# Ion acceleration in a diverging magnetic field

Plasma leaves a source along a magnetic field that weakens downstream. The problems below find how fast its ions move once the field has fallen from $B_0$ to $B$. At each line marked **Predict**, stop and commit to an answer before reading on.

**Premises and conventions**

- The plasma fills a thin magnetic flux tube about a straight axis. The distance $s$ along the axis grows downstream. Field strength $B$, density $n$, ion speed $v$ and potential $\phi$ are taken as uniform over each cross-section.
- The throat, at $s=0$, is where the field has its maximum $B_0$. There $n=n_0$ and $\phi=0$.
- The flow is steady and quasineutral: ions and electrons have the same density $n$.
- Ions are singly charged with mass $m_i$, cold and collisionless. They all move along the field with the speed $v$ of their cross-section. Between the throat and the point of interest none is created or lost.
- Electrons have an isotropic pressure $p=nT_e$ with the same temperature $T_e$ everywhere. $T_e$ is in energy units. Electron inertia and electron friction are left out.
- The sound speed is $c_s=\sqrt{T_e/m_i}$, the Mach number is $M=v/c_s$, and the expansion ratio is $r=B_0/B$.

## Problem 1: What does the spreading tube do to the density?

Relate $n$, $v$ and $B$ at any two cross-sections.

**Predict:** if the field halves while the ion speed stays the same, what happens to the density?

### Solution

No magnetic flux crosses the side of a flux tube, so its cross-section $A$ obeys

$$BA=\text{constant}.$$

The ions move along the field, so none crosses the side either. In steady flow the number passing each cross-section per unit time is the same:

$$nvA=\text{constant}\quad\Longrightarrow\quad \frac{nv}{B}=\text{constant}.$$

At fixed speed, half the field means twice the area and half the density. In logarithmic form, with a prime for $d/ds$,

$$\frac{n'}{n}+\frac{M'}{M}-\frac{B'}{B}=0. \tag{1}$$

Here $v'/v=M'/M$ because $c_s$ is the same everywhere.

Equation (1) has two unknowns, $n$ and $M$. The electrons supply a link between density and potential, and the ions a link between potential and speed.

## Problem 2: How does the potential follow the density?

Balance the forces on the electrons in a thin slice of the tube, and find $n(\phi)$.

**Predict:** the slice is wider at its downstream face. Does this add an area term to the force balance?

### Solution

The pressure on the two end faces gives the net axial force $-(pA)'\,ds$. The pressure on the sloping side pushes the slice downstream with $pA'\,ds$. Their sum is

$$-(pA)'\,ds+pA'\,ds=-Ap'\,ds.$$

The area term cancels, because the pressure is the same in all directions.

The electric field is $-\phi'$ and the electron charge is $-e$, so the electric force on the slice is $+en\phi' A\,ds$. With inertia and friction left out, the forces add to zero:

$$en\phi'=T_e n'\quad\Longrightarrow\quad \frac{n'}{n}=\frac{e\phi'}{T_e}. \tag{2}$$

Integration from the throat gives the Boltzmann relation

$$n=n_0\,e^{e\phi/T_e}.$$

Where the density falls, the potential falls too. For $T_e=$ 5 eV, each halving of the density lowers the potential by 3.47 V.

## Problem 3: When does a weaker field mean faster ions?

Write the ion equation of motion, then eliminate $n$ and $\phi$ to obtain one equation for $M$ and $B$.

**Predict:** ions enter a region of falling field. Do slow and fast ions respond in the same sense?

### Solution

The ion velocity is parallel to the magnetic field, so the magnetic force on it vanishes. The electric force remains:

$$m_i v v'=-e\phi'.$$

Division by $T_e=m_ic_s^2$ and use of equation (2) give

$$MM'=-\frac{e\phi'}{T_e}=-\frac{n'}{n}.$$

Equation (1) replaces the density term:

$$MM'=\frac{M'}{M}-\frac{B'}{B},$$

which rearranges to

$$\left(M-\frac1M\right)M'=-\frac{B'}{B}. \tag{3}$$

In a falling field the right side is positive. The bracket is positive for $M>1$ and negative for $M<1$. Supersonic ions therefore speed up, while subsonic ions slow down.

The reason lies in the density. Equation (1) with $n'/n=-MM'$ shows that in a supersonic flow a rise in speed thins the plasma by a larger fraction than the speed grows. The tube must widen to carry the same flux.

## Problem 4: What happens at the throat?

Use equation (3) at $s=0$, where $B'=0$. Then find the slope $M'$ there for the model field

$$B(s)=\frac{B_0}{1+s^2/L^2}.$$

**Predict:** at what Mach number can a flow pass the field maximum while still gaining speed?

### Solution

At the maximum, equation (3) reads

$$\left(M-\frac1M\right)M'=0.$$

If the flow is gaining speed, $M'>0$, so the bracket must vanish and $M=1$. A smooth flow that accelerates through the throat is sonic there.

Equation (3) now says $0=0$ and leaves $M'$ open. Its derivative with respect to $s$ settles the slope. At $M=1$ and $B'=0$ that derivative is

$$2M'^2=-\frac{B''}{B_0}.$$

The model field has $B''(0)=-2B_0/L^2$, hence $M'=\pm1/L$. The plus sign belongs to the accelerating flow. Its Mach number rises through 1 at a finite rate set by the length $L$ of the field maximum.

## Problem 5: How fast are the ions at field $B$?

Integrate equation (3) from the sonic throat to a point downstream.

**Predict:** will the answer depend on the length $L$ over which the field falls?

### Solution

Both sides of equation (3) are total derivatives. From $M=1$ at $B_0$ to $M$ at $B$,

$$\int_1^M\left(u-\frac1u\right)du=-\int_{B_0}^{B}\frac{dB'}{B'},$$

where $B'$ in this line is the integration variable. The integrals give

$$\frac{M^2-1}{2}-\ln M=\ln\frac{B_0}{B},$$

and with the logarithms together,

$$\boxed{\;\frac{M^2-1}{2}=\ln\!\left(M\,\frac{B_0}{B}\right)\;} \tag{4}$$

No length appears. Under the stated premises, the local field ratio fixes the Mach number on the accelerating flow.

The other quantities follow at once. The ion equation of motion integrates to $e\phi=-T_e(M^2-1)/2$, so the potential drop from the throat is

$$\Delta\phi=\frac{T_e}{e}\,\frac{M^2-1}{2}.$$

The kinetic energy of an ion and the density are

$$W=\frac{m_iv^2}{2}=\frac{T_e}{2}M^2,\qquad \frac{n}{n_0}=\frac{1}{rM}.$$

The energy has two parts: $T_e/2$ already present at the throat, and $e\Delta\phi$ gained below it.

## Problem 6: Which root, and how is it found?

Show that equation (4) has two roots for $r>1$. Choose the right one and give an iteration that reaches it.

**Predict:** on which side of $M=1$ does each root lie?

### Solution

Define

$$f(M)=\frac{M^2-1}{2}-\ln M,\qquad f'(M)=M-\frac1M.$$

The function falls from infinity to $f(1)=0$ as $M$ rises from 0 to 1, and then climbs to infinity. For $r>1$ the equation $f(M)=\ln r$ thus has one subsonic and one supersonic root.

The horizontal line at $r=$ 20 cuts the curve twice, once on each side of the minimum at $M=1$. The curve is equation (4) solved for the expansion ratio, $r=e^{(M^2-1)/2}/M$, and plotted against the Mach number. As $r$ falls towards 1, the two crossings move together and meet at the sonic point.

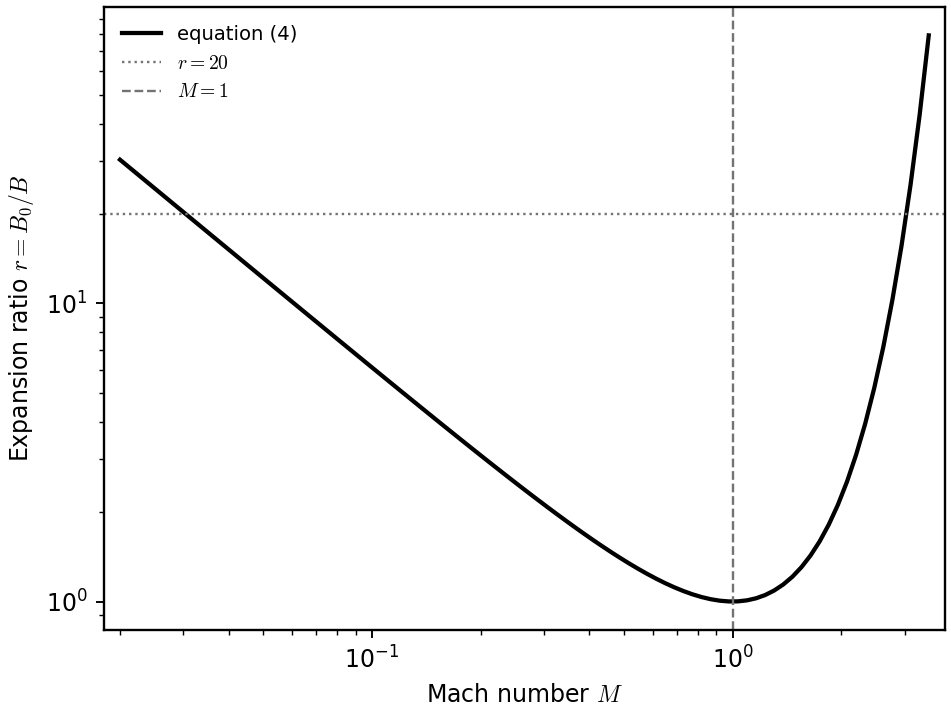

The flow of Problem 4 leaves the throat with $M'>0$, so it enters the supersonic side. To change sides it would have to pass $M=1$, where $f=0$. That cannot happen while $r>1$. The supersonic root is the one required.

To compute it, solve equation (4) for the $M$ on its left side and iterate:

$$M_{k+1}=\sqrt{1+2\ln(rM_k)},\qquad M_0=1.$$

**Predict:** do the iterates approach the root from below, or do they jump around it?

The right side increases with $M_k$. The first step gives $M_1>M_0$, so every later step is upward as well. An iterate below the root is mapped to another value below the root, because the root is mapped to itself. The sequence therefore rises and is bounded. Its limit satisfies equation (4) and exceeds 1, so it is the supersonic root.

Close to the root, each step multiplies the remaining error by $1/M^2$. This is the derivative of the right side at the root. The first iterate also gives a lower bound:

$$M^2>1+2\ln r.$$

As $r$ grows without limit, so does $M$. With isothermal electrons the model has no terminal ion speed.

## Problem 7: What does further expansion add?

Find the energy gained per unit increase of $\ln r$.

**Predict:** does each further halving of the field add more energy than the last, or less?

### Solution

Equation (4) gives $d\ln r=(M-1/M)\,dM$, and the ion energy gives $dW=T_eM\,dM$. Their ratio is

$$\frac{dW}{d\ln r}=T_e\,\frac{M^2}{M^2-1}. \tag{5}$$

The factor behind $T_e$ falls towards 1 as $M$ grows, so each further halving adds less than the one before. Starting at Mach number $M$, the gain $\delta W$ from one more halving lies between two bounds:

$$T_e\ln2<\delta W<T_e\ln2\;\frac{M^2}{M^2-1}.$$

## Problem 8: Nitrogen ions below the source

Singly charged molecular nitrogen ions of mass 28.01 amu leave a sonic throat at 0.1 T. The electron temperature is 5 eV. Find the Mach number, speed and energy of the ions where the field has dropped to 0.005 T. Find also the potential drop and the density ratio.

**Predict:** if a heavier singly charged ion replaced nitrogen at the same $T_e$, which of these five results would change?

### Solution

**Step 1: expansion ratio and sound speed.** The field ratio is $r=$ 20. The sound speed is

$$c_s=\sqrt{\frac{T_e}{m_i}},$$

which equals 4.15 km/s.

**Step 2: Mach number.** The iteration of Problem 6 starts at $M_0=1$ and gives

| Step | Iterate |
|---|---|
| 1 | 2.644 |
| 2 | 2.989 |
| 3 | 3.030 |
| 4 | 3.035 |
| 5 | 3.035 |

The root itself is $M=$ 3.035. The other root of equation (4), at $M=$ 0.0303, belongs to a flow that slows down below the throat and is discarded.

**Step 3: the remaining quantities.** The formulas of Problem 5 give the last row of the next table. The rows above it show the same flow at two intermediate fields.

| $B$ (T) | $M$ | $v$ (km/s) | $W$ (eV) | $\Delta\phi$ (V) | $n/n_0$ |
|---|---|---|---|---|---|
| 0.05 | 1.92 | 7.97 | 9.23 | 6.73 | 0.260 |
| 0.02 | 2.45 | 10.2 | 15.0 | 12.5 | 0.0816 |
| 0.005 | 3.04 | 12.6 | 23.0 | 20.5 | 0.0165 |

At 0.005 T the ions move at 12.6 km/s and carry 23.0 eV. Of this energy, 2.50 eV was present at the throat and 20.5 eV came from the potential drop below it.

**Step 4: check the flux.** Take the density from the Boltzmann relation of Problem 2, with the potential drop found in Step 3:

$$\frac{n}{n_0}=e^{-e\Delta\phi/T_e},$$

which equals 0.0165. Multiply this density ratio by the Mach number and by the area ratio $r$. The product is 1, so the tube carries the same ion flux at both ends.

**Step 5: answer the prediction.** The ion mass enters through $c_s$ alone. A heavier ion has a lower speed, but the same Mach number, energy, potential drop and density ratio.

**Step 6: one more halving.** If the field fell by another factor of 2, equation (4) would give an added energy of 3.85 eV. The bounds of Problem 7 are 3.47 eV and 3.89 eV, and the gain lies between them.